\section*{Loss of a floating surfactant by layerwise incorporation}

\textbf{Statement.} A surfactant of initial coverage $\theta_0$ floats on a crystal that grows layer by layer with layer spacing $a$. When a new layer covers the floating atoms, a fraction $p$ of them, $0<p<1$, rises to the new surface by exchange, and the rest is trapped. Then layer $n$ traps
\begin{equation}
c_n=\theta_0(1-p)\,p^{\,n-1},\qquad n=1,2,\dots
\label{eq:trap}
\end{equation}
and the coverage still floating on a film of thickness $h=na$ is
\begin{equation}
\theta_n=\theta_0\,p^{\,n}=\theta_0\,e^{-h/L},\qquad L=-\frac{a}{\ln p}.
\label{eq:float}
\end{equation}
The length $L$ is the thickness over which the floating coverage falls by the factor $1/e$.

\textbf{Premises and conventions.} Coverages are area averages, counted in surfactant atoms per site of one crystal layer. Layer $n$ fills the heights from $(n-1)a$ to $na$ above the starting surface, and atoms that fail to rise when layer $n$ arrives are counted in layer $n$. The fraction $p$ is the same for every layer and every coverage. Nothing desorbs, trapped atoms stay where they are, and no surfactant is added unless a problem says so.

\subsection*{Problem 1. The floating coverage}

Show that $\theta_n=\theta_0p^{\,n}$.

\textbf{Solution.} Before layer $n$ arrives, the coverage $\theta_{n-1}$ floats. The fraction $p$ of it rises, so
\begin{equation}
\theta_n=p\,\theta_{n-1}.
\label{eq:rec}
\end{equation}
Each layer multiplies the coverage by $p$. Starting from $\theta_0$, $n$ layers multiply it by $p^{\,n}$.

\subsection*{Problem 2. The trapped profile}

Show that layer $n$ traps the amount in \eqref{eq:trap}, and that the trapped and floating amounts add up to $\theta_0$ at every stage.

\textbf{Solution.} The fraction $1-p$ of $\theta_{n-1}$ fails to rise. With Problem 1,
\begin{equation}
c_n=(1-p)\,\theta_{n-1}=\theta_0(1-p)\,p^{\,n-1}.
\end{equation}
Since $c_n=\theta_{n-1}-\theta_n$, the sum over the first $n$ layers telescopes:
\begin{equation}
\sum_{m=1}^{n}c_m=\theta_0-\theta_n=\theta_0\left(1-p^{\,n}\right).
\label{eq:sum}
\end{equation}
Adding $\theta_n$ gives $\theta_0$. As $n\to\infty$, $p^{\,n}\to0$, and the whole initial coverage ends up in the film. The ratio $c_{n+1}/c_n=p$ shows that the trapped profile decays with the same length as the floating coverage.

\subsection*{Problem 3. The decay length and the mean trapping height}

Show that $L=-a/\ln p$, and that
\begin{equation}
\frac{a\,p}{1-p}<L<\frac{a}{1-p},
\label{eq:bounds}
\end{equation}
where the two bounds are the mean heights of the lower and upper faces of the layer in which an atom is trapped.

\textbf{Solution.} With $n=h/a$,
\begin{equation}
p^{\,n}=e^{n\ln p}=e^{(h/a)\ln p}=e^{-h/L},\qquad L=-\frac{a}{\ln p}.
\end{equation}
Because $\ln p<0$, $L$ is positive.

For the bounds, write
\begin{equation}
-\ln p=\int_p^1\frac{dx}{x}.
\end{equation}
Inside the interval the integrand lies between $1$ and $1/p$, so
\begin{equation}
1-p<-\ln p<\frac{1-p}{p}.
\end{equation}
Dividing $a$ by each member reverses the order and gives \eqref{eq:bounds}.

For the mean heights, let $N$ be the number of the layer that traps a given atom. The event $N\ge n$ requires $n-1$ successful rises and has probability $p^{\,n-1}$. Hence
\begin{equation}
\langle N\rangle=\sum_{n=1}^{\infty}p^{\,n-1}=\frac{1}{1-p}.
\label{eq:mean}
\end{equation}
The upper face of layer $N$ has mean height $a\langle N\rangle=a/(1-p)$. The lower face lies $a$ deeper, at $a/(1-p)-a=ap/(1-p)$.

\subsection*{Problem 4. The exchange fraction from a rate}

Let each new layer cover all floating atoms at one instant, and let a time $\tau$ pass before the next layer arrives. During this time a covered atom rises at the constant rate $k$ and does not return. An atom that has not risen by the end of $\tau$ is trapped. Show that
\begin{equation}
p=1-e^{-k\tau},\qquad
a\left(e^{k\tau}-1\right)<L<a\,e^{k\tau}.
\label{eq:kin}
\end{equation}

\textbf{Solution.} The probability $s(t)$ that the atom is still covered after a time $t$ obeys $ds/dt=-ks$ with $s(0)=1$, so $s(t)=e^{-kt}$. The trapped fraction is $1-p=s(\tau)=e^{-k\tau}$, which gives $p$. Then
\begin{equation}
\frac{1}{1-p}=e^{k\tau},\qquad \frac{p}{1-p}=e^{k\tau}-1,
\end{equation}
and \eqref{eq:bounds} becomes the second part of \eqref{eq:kin}. The decay length therefore differs from $a\,e^{k\tau}$ by less than one layer spacing.

If the rate follows the Arrhenius law with attempt frequency $\nu$ and barrier $E>0$,
\begin{equation}
k=\nu\,e^{-E/(k_{\mathrm B}T)},
\label{eq:arr}
\end{equation}
a higher temperature $T$ at fixed $\tau$, $\nu$ and $E$ raises $k$. It thereby raises $p$ and $L$.

\subsection*{Problem 5. Holding the coverage constant}

After each layer, a dose $d$ of surfactant, in the units of $\theta$, is added to the surface. Show that $d=(1-p)\theta_0$ keeps the floating coverage at $\theta_0$.

\textbf{Solution.} With the dose, \eqref{eq:rec} becomes $\theta_n=p\,\theta_{n-1}+d$. A constant coverage $\theta_0$ requires
\begin{equation}
\theta_0=p\,\theta_0+d\quad\Longrightarrow\quad d=(1-p)\,\theta_0.
\label{eq:dose}
\end{equation}
Each layer then traps $(1-p)\theta_0$, the same amount as the dose.

\subsection*{Problem 6. Pb on growing Cu(111)}

A model Cu(111) film grows under a floating Pb coverage $\theta_0=$~0.5 at 300~K, with one layer every 10~s. The model uses an assumed layer spacing $a=$~0.2~nm, an assumed exchange barrier $E=$~0.8~eV and an assumed attempt frequency $\nu=$~10~ps$^{-1}$. The premises of Problem 4 hold. Find

(a) the decay length;

(b) the last layer after which the floating coverage is still at least $\theta_{\mathrm c}=$~0.1;

(c) the dose per layer that would hold the coverage at $\theta_0$;

(d) the decay length at 310~K with the other parameters unchanged.

\textbf{Answer.} (a) $L=$~7.49~nm. (b) Layer 60. (c) 0.0132 Pb atoms per Cu site. (d) 3.85~$\mu$m. These are results of the model with its assumed parameters.

\textbf{Solution.} (a) Equation \eqref{eq:arr} gives $k=$~0.364~s$^{-1}$, so $k\tau=$~3.64. By \eqref{eq:kin} the exchange fraction is $p=$~0.9736, and $L=-a/\ln p$ is 7.49~nm, or 37.4 layers.

(b) The condition $\theta_0p^{\,n}\ge\theta_{\mathrm c}$ is equivalent to
\begin{equation}
n\le\frac{\ln(\theta_0/\theta_{\mathrm c})}{-\ln p}
=\frac{L}{a}\ln\frac{\theta_0}{\theta_{\mathrm c}}.
\label{eq:nmax}
\end{equation}
The right side is 60.2, and the largest whole number below it is 60. After this layer the floating coverage is 0.1006; after the next it is 0.09798, below the threshold. The film is then 12~nm thick at the last permitted layer, and by \eqref{eq:sum} it holds 0.399 trapped Pb atoms per site of one Cu layer, summed over its thickness.

(c) Equation \eqref{eq:dose} gives $d=(1-p)\theta_0=$~0.0132. Without added Pb, the first layer traps this same amount, and later layers trap less in the ratio $p$ per layer.

(d) At 310~K the rate is 0.987~s$^{-1}$ and $k\tau=$~9.87. The decay length becomes 3.85~$\mu$m, which is 514 times its value at 300~K. After 60 layers the floating coverage is now 0.498. The increase follows from \eqref{eq:kin}: $L$ grows nearly as the exponential of $k\tau$, within one layer spacing, while $k$ itself depends exponentially on $-1/T$.

Inserting the Arrhenius rate \eqref{eq:arr} into \eqref{eq:kin} gives the decay length $L$ and its two bounds as functions of temperature, plotted here for $\tau=$~10~s, $a=$~0.2~nm, $E=$~0.8~eV and $\nu=$~10~ps$^{-1}$. On the logarithmic scale $L$ rises ever more steeply with $T$. The bounds lie visibly apart at the cold end and merge with $L$ at the warm end, where one layer spacing is small compared with $L$.

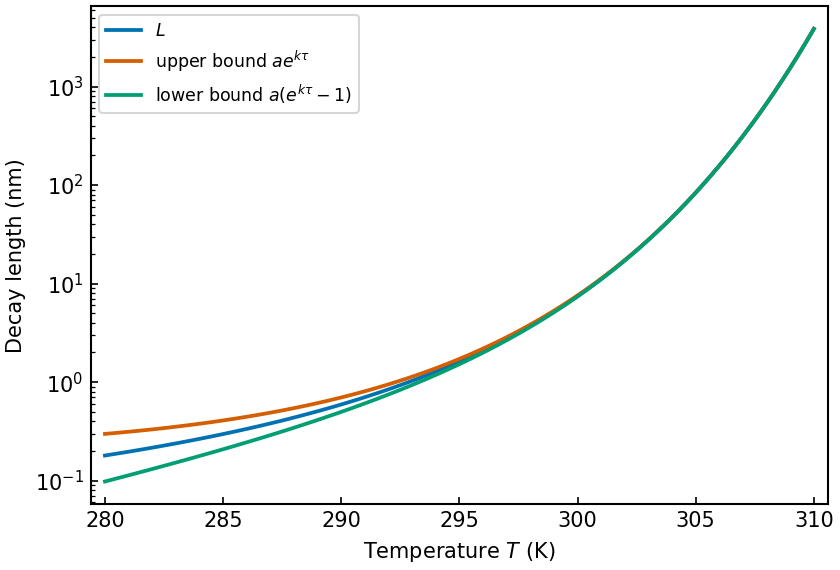

